Contracting a two-particle density matrix when the electron number fluctuates

For a state with N electrons, the rule γ = 2/(N−1) Tr₂ Γ₂ gives the one-particle density matrix γ from the two-particle density matrix Γ₂. The attempt in section 2 is wrong: it applies this rule to a state whose electron number fluctuates about a mean of 4, and it finds 13/3 electrons.

1. Conventions and model

The indices i, j, k label a finite orthonormal set of spin orbitals. The fermion operators a†(i) and a(i) create and remove an electron, n(i) = a†(i)a(i) is an occupation, and N̂ = Σ n(i) counts the electrons. Averages in a normalised state ρ are ⟨X⟩ = Tr(ρX). The mean electron number is N̄ = ⟨N̂⟩ and its variance is σ² = ⟨N̂²⟩ − N̄².

The p-particle density matrix is defined by

Γₚ(i₁…iₚ; j₁…jₚ) = (1/p!) ⟨a†(j₁)…a†(jₚ) a(iₚ)…a(i₁)⟩,   (1)

with γ = Γ₁ and Γ₀ = 1. In a trace each index runs independently over all spin orbitals. The contraction Trₚ sets iₚ = jₚ = k and sums over k. With C(N,p) the binomial coefficient, a state of fixed electron number N obeys, for 1 ≤ p ≤ N,

Tr Γₚ = C(N,p),   Γₚ₋₁ = [p/(N−p+1)] Trₚ Γₚ.   (2)

Section 5 proves both relations.

The system is a four-site Hubbard ring, taken as a model of four coupled semiconductor quantum dots with one orbital each:

H = K + U Σ n(r↑)n(r↓),
K = −t Σ [a†(r,s)a(r+1,s) + a†(r+1,s)a(r,s)].   (3)

The sums run over the sites r = 1 to 4, with site 5 equal to site 1, and in K also over the spins s. We assume a hopping energy t = 1 meV and an on-site repulsion U = 4 meV, and compare with U = 0. A reservoir at temperature T and chemical potential μ puts the ring in the grand canonical state

ρ = exp[−β(H − μN̂)]/Z,

where β is the inverse of Boltzmann's constant times T, and Z normalises ρ.

We set μ = U/2. Then

H − μN̂ = K + U Σ [n(r↑) − 1/2][n(r↓) − 1/2] − U.

The particle–hole transformation a(r,s) → (−1)ʳ a†(r,s) leaves K unchanged and turns each n − 1/2 into its negative. It therefore leaves ρ unchanged and turns N̂ − 4 into 4 − N̂. Hence N̄ = 4 at every temperature: the ring is half filled.

2. The wrong attempt

The aim is to recover the orbital occupations from Γ₂ for U = 0 in the limit T → 0.

Line W1. The eigenstates of the hopping term are waves with q = 0, ±π/2, π and energies ε(q) = −2t cos q. At μ = 0 their occupations are independent, with Fermi probabilities f(i). As T → 0, the two spin orbitals at −2t have f = 1, the four at zero energy have f = 1/2, and the two at +2t have f = 0. The occupations add up to 4.

Line W2. By (1) and independence, Γ₂(i,k; i,k) = f(i)f(k)/2 for i ≠ k. The element vanishes for i = k.

Line W3. Summing over k gives (Tr₂ Γ₂)(i; i) = f(i)[4 − f(i)]/2.

Line W4 (wrong). "The ring holds four electrons, so put N = 4 in (2)." Writing γ̃ for the outcome, γ̃ = (2/3) Tr₂ Γ₂, and so

γ̃(i; i) = f(i)[4 − f(i)]/3.

Line W5 (wrong answer). The occupations are 1 at −2t, 7/12 at zero energy and 0 at +2t.

3. The symptom

The trace of a one-particle density matrix is the mean electron number. The attempt gives

Tr γ̃ = 2 × 1 + 4 × 7/12 = 13/3,

although it started from 4. It has produced one third of an electron from nothing.

The trouble can be detected before any division by N − 1. Summing line W3 over i gives

Tr Γ₂ = 2 × 3/2 + 4 × 7/8 = 13/2,

whereas four electrons form C(4,2) = 6 pairs. By (2), no four-electron state, pure or mixed, has this Γ₂. In other words, Γ₂ is not N-representable for N = 4.

Rescaling γ̃ by 12/13 restores the trace, but the occupations become 12/13, 7/13 and 0 instead of 1, 1/2 and 0. The filled level is now wrong as well, so the fault is more than an overall normalisation.

4. The faulty line

Lines W1 to W3 are correct. Line W4 treats a mean as a fixed number. The zero-energy level holds m = 0 to 4 electrons with probability C(4,m)/16, so the ring holds N = 2 + m electrons. The probability of N = 4 is 3/8, and the variance is σ² = 4 × 1/4 = 1.

From (1),

2 (Tr₂ Γ₂)(i; i) = ⟨n(i)(N̂ − 1)⟩.

This is the probability that orbital i is occupied, multiplied by the mean number of other electrons present when it is occupied. An electron at zero energy has two companions in the lowest level and, on average, 3/2 in the other three zero-energy orbitals. The proper divisor for this orbital is therefore 7/2. Line W4 divides by 3 and overshoots by the factor 7/6, which turns 1/2 into 7/12.

An electron in the lowest level has 1 + 2 = 3 companions on average, so its occupation came out right. The two levels need different divisors, which is why rescaling fails.

5. The mended derivation

Step 1: contract without fixing N. Write B = a†(j₁)…a†(jₚ₋₁) and A = a(iₚ₋₁)…a(i₁). The contracted index sits in the middle of the operator string in (1), where its sum produces N̂. Since A removes p − 1 electrons, N̂A = A(N̂ − p + 1). Thus

Σₖ B a†(k)a(k) A = B N̂ A = BA (N̂ − p + 1),

and for any state

(Trₚ Γₚ)(i₁…iₚ₋₁; j₁…jₚ₋₁) = (1/p!) ⟨BA (N̂ − p + 1)⟩.   (4)

Step 2: take the full trace. Repeating step 1 for each index gives the operator identity

Σ a†(k₁)…a†(kₚ) a(kₚ)…a(k₁) = N̂(N̂ − 1)…(N̂ − p + 1),   (5)

so that

Tr Γₚ = ⟨N̂(N̂ − 1)…(N̂ − p + 1)⟩/p!.   (6)

In particular, Tr Γ₂ = [N̄(N̄ − 1) + σ²]/2. With N̄ = 4 and σ² = 1 this is the 13/2 found above.

Step 3: specialise to fixed N. If the state contains N electrons with certainty, N̂ can be replaced by N inside the averages. Equation (6) becomes Tr Γₚ = C(N,p). Since ⟨BA⟩ is (p−1)! times the corresponding element of Γₚ₋₁, equation (4) becomes

Trₚ Γₚ = [(N − p + 1)/p] Γₚ₋₁.

This proves (2), and p = 2 gives γ = 2/(N−1) Tr₂ Γ₂. The replacement of N̂ by N is the premise that line W4 violates.

Step 4: connect with the wave function. A pure N-electron state has the normalised wave function

Ψ(i₁, i₂, …) = ⟨0| …a(i₂)a(i₁) |Ψ⟩/√(N!),

with N indices and N annihilators, where |0⟩ is the vacuum. Trace |Ψ⟩⟨Ψ| over its last N − p indices. The projector |0⟩⟨0| between the two operator strings can be dropped, because N annihilators leave a multiple of the vacuum. The sum over the traced indices is then (5), of order N − p, acting on a state with N − p electrons, and it gives (N − p)!. The partial trace equals [(N − p)! p!/N!] Γₚ, or

Γₚ = C(N,p) Tr(p+1…N) |Ψ⟩⟨Ψ|.

The wave-function definition and the operator definition (1) thus agree at fixed N.

Step 5: keep the fluctuations. Put p = 2 in (4) and split N̂ − 1 into (N̄ − 1) + (N̂ − N̄):

2 Tr₂ Γ₂ = (N̄ − 1)γ + D,
D(i; j) = ⟨a†(j)a(i)(N̂ − N̄)⟩.   (7)

The matrix D is the covariance of the one-particle operators with the total number, and Tr D = σ². For N̄ > 1 the mended contraction is

γ = (2 Tr₂ Γ₂ − D)/(N̄ − 1).   (8)

The faulty rule γ̃ = 2 Tr₂ Γ₂/(N̄ − 1) omits D, so its error is

γ̃ − γ = D/(N̄ − 1),   Tr γ̃ − N̄ = σ²/(N̄ − 1).   (9)

If σ² > 0, the trace is wrong. If σ² = 0, the number is fixed and step 3 applies. For N̄ > 1, zero variance is therefore necessary and sufficient for the fixed-N rule to hold.

In the grand canonical state N̂ commutes with H, so ∂ρ/∂μ = β(N̂ − N̄)ρ. The missing term is then a response to the reservoir:

D = (1/β) ∂γ/∂μ,   σ² = (1/β) ∂N̄/∂μ.

Step 6: redo the attempt. For the Fermi function, (1/β) ∂f/∂μ = f(1 − f), and this is D(i; i). Equation (8) gives

γ(i; i) = [f(4 − f) − f(1 − f)]/3 = f.

The occupations are 1, 1/2 and 0, and they add up to 4.

The same answer follows by applying (2) at each electron number separately and averaging afterwards. With m electrons in the zero-energy level, one given orbital of that level is occupied with probability m/4, and two given orbitals with probability m(m − 1)/12. For such an orbital the contraction at fixed m is

(1/2)[2 × m/4 + 3 × m(m − 1)/12] = m(m + 1)/8.

Multiplying by 2/(N − 1) = 2/(m + 1) returns m/4, whose average over m is 1/2.

6. The size of the error in the half-filled ring

At N̄ = 4, equation (9) gives Tr γ̃ = 4 + σ²/3. Translation and spin symmetry make the eight site spin orbitals equivalent, so each receives the false occupation 1/2 + σ²/24. Both in the total charge and in each site occupation,

relative error = σ²/12.   (10)

For U = 0 the variance is the sum of f(1 − f) over the eight wave orbitals. The four at zero energy contribute 1/4 each, and the four at ±2t contribute 1/[4 cosh²(βt)] each:

σ² = 1 + 1/cosh²(βt).   (11)

The relative error rises from 1/12 as T → 0 to 1/6 as T → ∞.

For the interacting ring, diagonalise (3) at each electron number N and form the weight w(N) = Σ exp[−β(E − μN)], summed over the C(8,N) eigenvalues E. Particle–hole symmetry gives w(8 − N) = w(N), so

σ² = 2[w(3) + 4w(2) + 9w(1) + 16w(0)]/Z,
Z = w(4) + 2[w(3) + w(2) + w(1) + w(0)].   (12)

Equations (10) to (12) give the following values for the model. The true electron count is 4 in every row, and the last three columns are for U = 4 meV.

T (K) | error at U = 0 (%) | σ² | false count Tr γ̃ | error (%)
2 | 8.33 | 0.00207 | 4.001 | 0.0173
5 | 8.65 | 0.132 | 4.044 | 1.10
10 | 11.0 | 0.452 | 4.151 | 3.77
20 | 14.4 | 0.929 | 4.310 | 7.74
50 | 16.2 | 1.52 | 4.505 | 12.6

At each listed temperature the repulsion reduces the error. With the assumed t and U, the lowest value of E − μN belongs to N = 4, and the lowest value at any other N lies higher by g = 1.35 meV. By (12), σ² then vanishes in proportion to exp(−βg) as T → 0. The faulty rule therefore passes a zero-temperature test on this interacting ring, yet miscounts the charge by 3.77 % at 10 K. As T → ∞ all states become equally likely, σ² tends to 8 × 1/4 = 2, and the error tends to 1/6 for any finite U.

Equations (10) to (12) give the relative error of the fixed-N rule at any temperature, and the figure shows it for the half-filled ring with t = 1 meV at U = 0, 2, 4 and 8 meV. Without repulsion the error never falls below 1/12, whereas with repulsion it vanishes as T → 0 and stays small up to a higher temperature the larger U is. On heating, all four curves approach the same limit of 1/6.

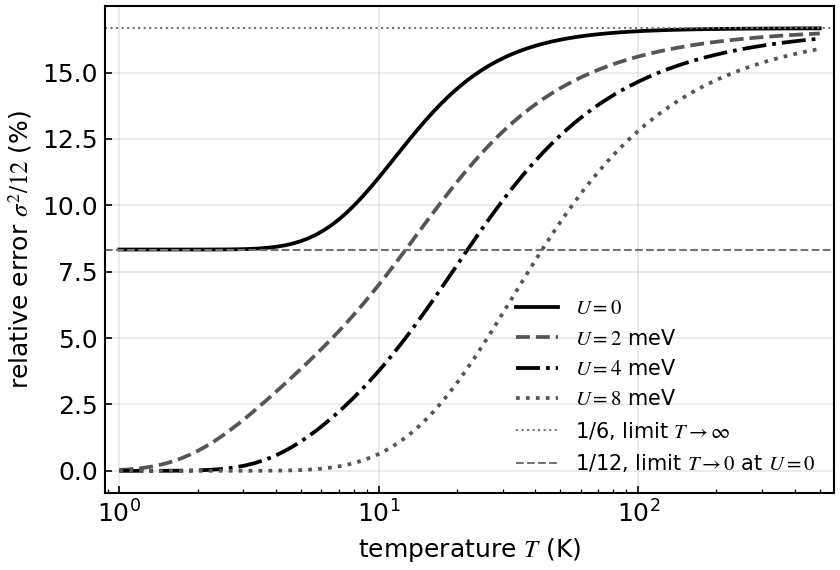

An energy test can miss the fault too. Add a common site energy ε₀ to all four dots and raise μ by ε₀, which leaves ρ unchanged. If the interaction energy is taken from Γ₂ and the one-particle energy from γ̃, equation (9) gives the energy error

δE = ⟨(K + ε₀N̂)(N̂ − 4)⟩/3 = ε₀σ²/3.

The term in K drops out because K is even and N̂ − 4 is odd under the particle–hole transformation. At ε₀ = 0 the energy is right although γ̃ is wrong. With an assumed ε₀ = 10 meV, the interacting ring at 10 K has δE = 1.51 meV.

7. The same slip in a BCS state

Equation (9) also covers pure states that superpose different electron numbers. On the same ring, take the Bardeen–Cooper–Schrieffer (BCS) trial state

|BCS⟩ = Π [u(q) + v(q) a†(q↑)a†(−q↓)] |0⟩,

where the product runs over the four wave numbers. The amplitudes are real, with u² + v² = 1 and

v(q)² = (1/2)[1 − ε(q)/√(ε(q)² + Δ²)].

The pairing parameter is assumed to be Δ = 1 meV. Each pair is present independently with probability v², and the symmetry of the levels about zero gives N̄ = 2 Σ v² = 4.

Occupying one orbital of a pair brings two electrons, so the diagonal element of D is 2v²(1 − v²). By (9), each zero-energy orbital receives the false occupation 1/2 + 1/6 = 2/3. Summing the diagonal of D over the eight spin orbitals gives

σ² = Σ Δ²/[ε(q)² + Δ²] = 2 + 2Δ²/(4t² + Δ²),

with the sum taken over q. For the assumed parameters σ² = 2.40. The fixed-N contraction then reports 4.80 electrons instead of 4, an error of 20 %, and subtracting D as in (8) restores the occupations v(q)² and the count of 4.